# Effective g values of Kramers doublets under strong zero-field splitting

## 1. Premises and conventions

One electron spin $S$, half-integer, has the spin Hamiltonian

$$H=H_0+V,\qquad H_0=D\left[S_z^2-\tfrac13S(S+1)\right]+E\,(S_x^2-S_y^2),\qquad V=g\mu_B\,\mathbf B\cdot\mathbf S .$$

- Spin operators are dimensionless. $D$ and $E$ are energies, with $D\neq0$.
- The intrinsic $g$ is isotropic and positive. Hyperfine terms and zero-field terms of fourth order in the spin are left out.
- Basis: $S_z|m\rangle=m|m\rangle$ and $S_\pm|m\rangle=\sqrt{S(S+1)-m(m\pm1)}\,|m\pm1\rangle$.
- Abbreviations: $\delta=E/D$ and $r=\sqrt{1+3\delta^2}$.
- Strong zero-field splitting: the matrix elements of $V$ are small compared with the distance $\Delta$ from the doublet considered to the nearest other level of $H_0$.

**Range of $\delta$.** The zero-field tensor has the principal values

$$D_x=-\tfrac D3+E,\qquad D_y=-\tfrac D3-E,\qquad D_z=\tfrac{2D}3 .$$

Label the axes so that $|D_z|\ge|D_y|\ge|D_x|$.

- The trace vanishes, so $D_x/D+D_y/D=-\tfrac23$.
- $|D_y|\ge|D_x|$ then requires $\delta\ge0$.
- $|D_z|\ge|D_y|$ requires $\tfrac13+\delta\le\tfrac23$.

Hence $0\le\delta\le\tfrac13$. The value 0 is the axial limit and $\tfrac13$ the rhombic limit.

A **rhombogram** gives the three principal effective $g$ values of each doublet as functions of $\delta$ over this range.

## 2. From a doublet to an effective spin 1/2

**Two equal blocks.** Since $S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2)$, $H_0$ couples states whose $m$ differ by 2. The $2S+1$ states therefore split into two sets. Reversing every $m$ maps one set onto the other and leaves the matrix elements of $S_z^2$ and $S_+^2+S_-^2$ unchanged. Both blocks have the same real matrix, and each level occurs once in each block:

$$|\psi\rangle=\sum_m c_m|m\rangle,\qquad |\bar\psi\rangle=\sum_m c_m|-m\rangle,\qquad c_m\ \text{real}.$$

These two states form the Kramers doublet.

**Spin operators inside the doublet.**

- $S_z$ conserves $m$. It has no element between the two blocks, and $\langle\bar\psi|S_z|\bar\psi\rangle=-\langle\psi|S_z|\psi\rangle$.
- $S_x$ and $S_y$ change $m$ by 1. They have no element within a block, so they connect $\psi$ with $\bar\psi$.
- From $S_x=\tfrac12(S_++S_-)$ and $S_y=\tfrac1{2i}(S_+-S_-)$,

$$\langle m+1|S_y|m\rangle=-i\,\langle m+1|S_x|m\rangle,\qquad \langle m-1|S_y|m\rangle=+i\,\langle m-1|S_x|m\rangle .$$

Thus $\langle\psi|S_x|\bar\psi\rangle$ is real and $\langle\psi|S_y|\bar\psi\rangle$ is imaginary. With $\psi$ as the first basis state and Pauli matrices $\sigma_i$, the projection of $V$ is

$$V_{\rm eff}=\tfrac12\mu_B\,(g_xB_x\sigma_x+g_yB_y\sigma_y+g_zB_z\sigma_z),$$

$$g_z=2g\langle\psi|S_z|\psi\rangle,\qquad g_x=2g\langle\psi|S_x|\bar\psi\rangle,\qquad g_y=2ig\langle\psi|S_y|\bar\psi\rangle. \tag{1}$$

**Splitting.** For $\mathbf B=B\mathbf n$ with unit vector $\mathbf n$, use $(\mathbf v\cdot\boldsymbol\sigma)^2=v^2$. The eigenvalues of $V_{\rm eff}$ are $\pm\tfrac12g_{\rm eff}\mu_BB$, where

$$g_{\rm eff}(\mathbf n)=\sqrt{g_x^2n_x^2+g_y^2n_y^2+g_z^2n_z^2},\qquad h\nu=g_{\rm eff}\,\mu_BB. \tag{2}$$

The splitting depends on the magnitudes of the principal values. Individual signs depend on the choice of the doublet basis.

**Order of the correction.** Let $P$ project on the doublet of energy $\epsilon_0$, and let $n$ run over the other eigenstates of $H_0$. The second-order operator is

$$W=\sum_n\frac{PV|n\rangle\langle n|VP}{\epsilon_0-\epsilon_n}.$$

1. Time reversal acting on the spin reverses $\mathbf S$. It therefore reverses $V$ at fixed $\mathbf B$ and leaves $H_0$ unchanged.
2. $W$ contains $V$ twice, so it is unchanged.
3. A Hermitian operator on the doublet has the form $c_0+\mathbf c\cdot\boldsymbol\sigma$ with real coefficients. Time reversal of a Kramers doublet reverses each $\sigma_i$.
4. Hence $\mathbf c=0$: $W$ shifts both members equally.

Corrections to the splitting begin at third order in $B$. Relative to the linear splitting they are of order $(g\mu_BB/\Delta)^2$ when the linear coefficient is nonzero.

## 3. Spin 3/2

**Zero-field levels.** The diagonal energies are

$$D\left(\tfrac94-\tfrac54\right)=D\quad(m=\pm\tfrac32),\qquad D\left(\tfrac14-\tfrac54\right)=-D\quad(m=\pm\tfrac12).$$

The ladder factors from $-\tfrac12$ to $\tfrac12$ and from $\tfrac12$ to $\tfrac32$ are $2$ and $\sqrt3$. The coupling is therefore $\tfrac E2\cdot2\sqrt3=\sqrt3E$. In the ordered basis $\{|\tfrac32\rangle,|-\tfrac12\rangle\}$, and equally in $\{|-\tfrac32\rangle,|\tfrac12\rangle\}$,

$$H_0=D\begin{pmatrix}1&\sqrt3\,\delta\\ \sqrt3\,\delta&-1\end{pmatrix}.$$

This matrix is traceless and its square is $D^2r^2$ times the unit matrix. Its eigenvalues are $\pm Dr$, so

$$\boxed{\Delta=2|D|\,r=2|D|\sqrt{1+3\delta^2}}$$

**Eigenvectors.** Define $\theta$ by $\cos2\theta=1/r$ and $\sin2\theta=\sqrt3\delta/r$. The squares add to 1, as required. The matrix is then $Dr$ times

$$\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix},$$

with eigenvectors $(\cos\theta,\sin\theta)$ for $+Dr$ and $(-\sin\theta,\cos\theta)$ for $-Dr$. Doublets are named after their states at $\delta=0$.

**The $\pm\tfrac12$ doublet, energy $-Dr$.** Take

$$|\psi\rangle=\cos\theta\,|\tfrac12\rangle-\sin\theta\,|-\tfrac32\rangle,\qquad |\bar\psi\rangle=\cos\theta\,|-\tfrac12\rangle-\sin\theta\,|\tfrac32\rangle .$$

The elements needed are $\langle\tfrac12|S_x|-\tfrac12\rangle=1$ and $\langle\tfrac32|S_x|\tfrac12\rangle=\langle-\tfrac12|S_x|-\tfrac32\rangle=\tfrac{\sqrt3}2$. Then

$$\langle\psi|S_z|\psi\rangle=\tfrac12\cos^2\theta-\tfrac32\sin^2\theta=\tfrac12(2\cos2\theta-1),$$

$$\langle\psi|S_x|\bar\psi\rangle=\cos^2\theta-\sqrt3\sin\theta\cos\theta,$$

$$\langle\psi|S_y|\bar\psi\rangle=-i\left(\cos^2\theta+\sqrt3\sin\theta\cos\theta\right).$$

The cross terms of $S_y$ lower $m$ from right to left and carry $+i$, while the first term raises it and carries $-i$. This gives the opposite relative sign. Insert

$$\cos^2\theta=\tfrac12\left(1+\tfrac1r\right),\qquad \sqrt3\sin\theta\cos\theta=\tfrac{\sqrt3}2\sin2\theta=\tfrac{3\delta}{2r}$$

into (1):

$$\boxed{g_z=g\left(\frac2r-1\right),\qquad g_x=g\left(1+\frac{1-3\delta}r\right),\qquad g_y=g\left(1+\frac{1+3\delta}r\right)} \tag{3}$$

**The $\pm\tfrac32$ doublet, energy $+Dr$.** Take

$$|\psi\rangle=\cos\theta\,|\tfrac32\rangle+\sin\theta\,|-\tfrac12\rangle,\qquad |\bar\psi\rangle=\cos\theta\,|-\tfrac32\rangle+\sin\theta\,|\tfrac12\rangle .$$

The same matrix elements give

$$\langle\psi|S_z|\psi\rangle=\tfrac32\cos^2\theta-\tfrac12\sin^2\theta=\tfrac12(1+2\cos2\theta),$$

$$\langle\psi|S_x|\bar\psi\rangle=\sqrt3\sin\theta\cos\theta+\sin^2\theta,$$

$$\langle\psi|S_y|\bar\psi\rangle=-i\left(\sqrt3\sin\theta\cos\theta-\sin^2\theta\right).$$

With $\sin^2\theta=\tfrac12(1-1/r)$,

$$g_z=g\left(1+\frac2r\right),\qquad g_x=g\left(1-\frac{1-3\delta}r\right),\qquad g_y=g\left(\frac{1+3\delta}r-1\right). \tag{4}$$

**Limits.** The order is $(g_x,g_y,g_z)$.

- $\delta=0$, $r=1$: $(2g,2g,g)$ for $\pm\tfrac12$ and $(0,0,3g)$ for $\pm\tfrac32$.
- $\delta=\tfrac13$, $r=2/\sqrt3$: $g(1,\sqrt3+1,\sqrt3-1)$ for $\pm\tfrac12$ and $g(1,\sqrt3-1,\sqrt3+1)$ for $\pm\tfrac32$.

In the rhombic limit both doublets have the same three values, with $y$ and $z$ exchanged.

## 4. Spin 5/2: levels

The diagonal energies $D(m^2-\tfrac{35}{12})$ are $\tfrac{10}3D$, $-\tfrac23D$ and $-\tfrac83D$ for $|m|=\tfrac52,\tfrac32,\tfrac12$. The ladder factors upward from $m=-\tfrac32$ are $2\sqrt2,\,3,\,2\sqrt2,\,\sqrt5$. Hence

$$\langle\tfrac52|H_0|\tfrac12\rangle=\tfrac E2\cdot2\sqrt2\cdot\sqrt5=\sqrt{10}\,E,\qquad \langle\tfrac12|H_0|-\tfrac32\rangle=\tfrac E2\cdot3\cdot2\sqrt2=3\sqrt2\,E .$$

In the basis $\{|\tfrac52\rangle,|\tfrac12\rangle,|-\tfrac32\rangle\}$,

$$\frac{H_0}D=\begin{pmatrix}\tfrac{10}3&\sqrt{10}\,\delta&0\\ \sqrt{10}\,\delta&-\tfrac83&3\sqrt2\,\delta\\ 0&3\sqrt2\,\delta&-\tfrac23\end{pmatrix}.$$

Write the eigenvalue as $\varepsilon D$. The characteristic polynomial follows from three invariants:

- trace: $0$;
- sum of principal $2\times2$ minors: $-\tfrac{80}9-\tfrac{20}9+\tfrac{16}9-10\delta^2-18\delta^2=-\tfrac{28}3r^2$;
- determinant: $\tfrac{160}{27}+\tfrac{20}3\delta^2-60\delta^2=\tfrac{160}{27}(1-9\delta^2)$.

Therefore

$$\varepsilon^3-\tfrac{28}3r^2\,\varepsilon-\tfrac{160}{27}(1-9\delta^2)=0. \tag{5}$$

**Roots.** Put $\varepsilon=\tfrac{4\sqrt7}3r\cos\alpha$. With $4\cos^3\alpha-3\cos\alpha=\cos3\alpha$, equation (5) becomes

$$\cos3\alpha=u,\qquad u=\frac{10(1-9\delta^2)}{7\sqrt7\,r^3},$$

$$\varepsilon_k=\tfrac{4\sqrt7}3\,r\cos\left(\tfrac13\arccos u-\tfrac{2\pi k}3\right),\qquad k=0,1,2. \tag{6}$$

For $0\le\delta\le\tfrac13$, $u$ falls from $10/(7\sqrt7)<1$ to 0. The three roots stay distinct, with $\varepsilon_0>\varepsilon_1>\varepsilon_2$. At $\delta=0$ they are $\tfrac{10}3,-\tfrac23,-\tfrac83$. So $k=0,1,2$ label the $\pm\tfrac52$, $\pm\tfrac32$ and $\pm\tfrac12$ doublets, and the $\pm\tfrac32$ doublet is the middle one for either sign of $D$.

## 5. Spin 5/2: effective g values

**Eigenvector.** For $\delta>0$ write $|\psi\rangle\propto p\,|\tfrac52\rangle+|\tfrac12\rangle+q\,|-\tfrac32\rangle$. The first and third rows give

$$p=\frac{\sqrt{10}\,\delta}{\varepsilon-\tfrac{10}3},\qquad q=\frac{3\sqrt2\,\delta}{\varepsilon+\tfrac23}. \tag{7}$$

The denominators do not vanish. If $\varepsilon=\tfrac{10}3$ or $\varepsilon=-\tfrac23$, the first or the third row forces the $|\tfrac12\rangle$ component to zero. The remaining rows then force the other two components to zero, which excludes an eigenvector. The same argument excludes a vanishing $|\tfrac12\rangle$ component for any other $\varepsilon$.

**Matrix elements.** The elements of $S_x$ between neighbouring $m$ are

- $\tfrac32$ for $(\tfrac12,-\tfrac12)$;
- $\sqrt2$ for $(\tfrac32,\tfrac12)$ and $(-\tfrac12,-\tfrac32)$;
- $\tfrac{\sqrt5}2$ for $(\tfrac52,\tfrac32)$ and $(-\tfrac32,-\tfrac52)$.

With $|\bar\psi\rangle\propto p\,|-\tfrac52\rangle+|-\tfrac12\rangle+q\,|\tfrac32\rangle$ and squared norm $1+p^2+q^2$,

$$\langle\psi|S_x|\bar\psi\rangle=\frac{\tfrac32+\sqrt5\,pq+2\sqrt2\,q}{1+p^2+q^2},\qquad \langle\psi|S_y|\bar\psi\rangle=-i\,\frac{\tfrac32+\sqrt5\,pq-2\sqrt2\,q}{1+p^2+q^2}.$$

The term linear in $q$ couples $|\tfrac32\rangle$ to $\langle\tfrac12|$ and $|-\tfrac12\rangle$ to $\langle-\tfrac32|$. Both steps lower $m$, which reverses its sign for $S_y$. From (1),

$$\boxed{g_z=g\,\frac{1+5p^2-3q^2}{1+p^2+q^2},\qquad g_{x,y}=g\,\frac{3+2\sqrt5\,pq\pm4\sqrt2\,q}{1+p^2+q^2}} \tag{8}$$

The upper sign belongs to $x$. Equations (6)–(8) are the complete rhombogram for $0<\delta\le\tfrac13$.

At $\delta=0$ the states are pure $|\pm m\rangle$. The values $(g_x,g_y,g_z)/g$ are $(3,3,1)$, $(0,0,3)$ and $(0,0,5)$ for $|m|=\tfrac12,\tfrac32,\tfrac52$.

| $\delta$ | doublet | $\lvert g_x\rvert/g$ | $\lvert g_y\rvert/g$ | $\lvert g_z\rvert/g$ |
|---|---|---|---|---|
| 1/10 | ±1/2 | 1.826 | 4.014 | 0.854 |
| 1/10 | ±3/2 | 1.139 | 1.046 | 2.843 |
| 1/10 | ±5/2 | 0.035 | 0.032 | 4.989 |
| 1/5 | ±1/2 | 0.994 | 4.557 | 0.583 |
| 1/5 | ±3/2 | 1.860 | 1.676 | 2.534 |
| 1/5 | ±5/2 | 0.147 | 0.120 | 4.950 |
| 1/3 | ±1/2 | 0.429 | 4.839 | 0.304 |
| 1/3 | ±3/2 | 2.143 | 2.143 | 2.143 |
| 1/3 | ±5/2 | 0.429 | 0.304 | 4.839 |

## 6. Near the axial limit: the ±1/2 doublet

For small $\delta$ this root is $\varepsilon=-\tfrac83+O(\delta^2)$. Equation (7) gives

$$p=-\tfrac{\sqrt{10}}6\delta+O(\delta^3),\qquad q=-\tfrac{3\sqrt2}2\delta+O(\delta^3).$$

In (8) the products $pq$, $p^2$ and $q^2$ are of second order. The linear term is $\pm4\sqrt2\,q=\mp12\delta$. For $g_z$, expansion of the quotient gives $1+4p^2-4q^2$, with $p^2=\tfrac5{18}\delta^2$ and $q^2=\tfrac92\delta^2$. Hence

$$g_{x,y}=g\,(3\mp12\delta)+O(\delta^2),\qquad g_z=g\left(1-\tfrac{152}9\delta^2\right)+O(\delta^4).$$

For $g=2$, to first order in $\delta$,

$$\boxed{g_x=6-24\,\frac ED,\qquad g_y=6+24\,\frac ED,\qquad g_z=2} \tag{9}$$

## 7. Rhombic limit: the isotropic middle doublet

At $\delta=\tfrac13$ the constant term of (5) vanishes, so the middle root is $\varepsilon=0$. The others are $\pm\tfrac{4\sqrt7}3$. Equation (7) gives

$$p=-\frac1{\sqrt{10}},\qquad q=\frac3{\sqrt2},\qquad 1+p^2+q^2=1+\tfrac1{10}+\tfrac92=\tfrac{28}5 .$$

The numerators in (8) follow from $2\sqrt5\,pq=-3$ and $4\sqrt2\,q=12$:

- $x$: $3-3+12=12$;
- $y$: $3-3-12=-12$;
- $z$: $1+\tfrac12-\tfrac{27}2=-12$.

Thus $g_x=-g_y=-g_z=\tfrac{15}7g$. A rotation of the effective spin by $\pi$ about $x$ reverses $\sigma_y$ and $\sigma_z$ and makes all three values positive. By (2) the splitting is the same for each field direction:

$$\boxed{g_{\rm eff}=\tfrac{15}7\,g=\tfrac{30}7\quad\text{for }g=2} \tag{10}$$

As $\delta$ grows, $|g_z|$ of the middle doublet falls while $|g_x|$ and $|g_y|$ rise from near zero, and all three meet at $\tfrac{15}7g$ in the rhombic limit. The curves show the magnitudes from (8) for $S=\tfrac52$ with the root $\varepsilon_1$, divided by the intrinsic $g$, against $\delta$.

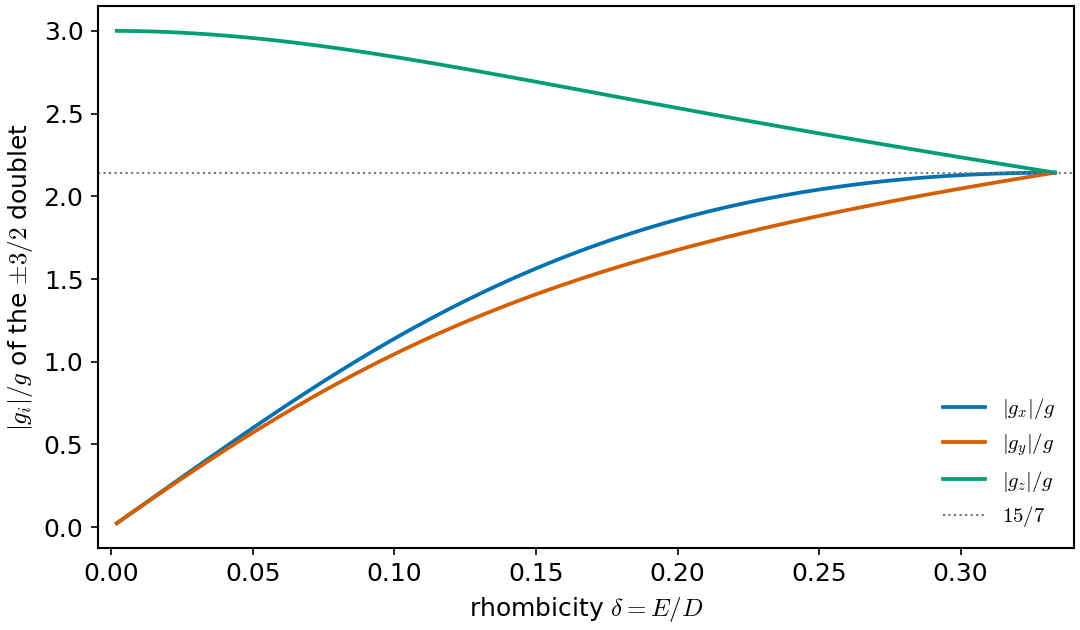

## 8. Illustration: Fe³⁺ beside an oxygen vacancy

**Model.** An Fe³⁺ ion next to an oxygen vacancy in a perovskite titanate is represented by the Hamiltonian of section 1. The assumed premises are:

- high-spin configuration of the five 3d electrons, $S=\tfrac52$;
- intrinsic $g=$ 2;
- $D/(hc)=$ 2 cm⁻¹, positive, with $z$ along the line from ion to vacancy;
- $E/D=$ 0.02, from an additional distortion that makes $x$ and $y$ inequivalent.

The results belong to this model centre. The microwave frequency is 9.5 GHz.

**Strong-splitting condition.** Since $D>0$, the $\pm\tfrac12$ doublet is lowest. Equation (6) puts the next doublet higher by $(\varepsilon_1-\varepsilon_2)D$, which corresponds to 120 GHz. This exceeds ten times the microwave frequency.

**Principal values and resonance fields.** Equations (6)–(8) give $g_i$, and (2) gives $B_i=h\nu/(g_i\mu_B)$. As a check, the full $6\times6$ Hamiltonian, with Zeeman term, is diagonalised at each $B_i$. The last column is the splitting of its two lowest levels, divided by $h$.

| field along | $g_i$ from (8) | $g_i$ from (9) | $B_i$ (mT) | full splitting (GHz) |
|---|---|---|---|---|
| $x$ | 5.515 | 5.520 | 123.1 | 9.485 |
| $y$ | 6.471 | 6.480 | 104.9 | 9.489 |
| $z$ | 1.987 | 2 | 341.7 | 9.498 |

All three full splittings agree with the microwave frequency to better than 1 percent.

**Reading back the rhombicity.** The difference of the first two lines of (9) is $g_y-g_x=48\,E/D$. With the resonance fields,

$$\frac ED\approx\frac{h\nu}{48\,\mu_B}\left(\frac1{B_y}-\frac1{B_x}\right)=0.0199.$$

The model centre thus resonates at $B_x=$ 123.1 mT, $B_y=$ 104.9 mT and $B_z=$ 341.7 mT.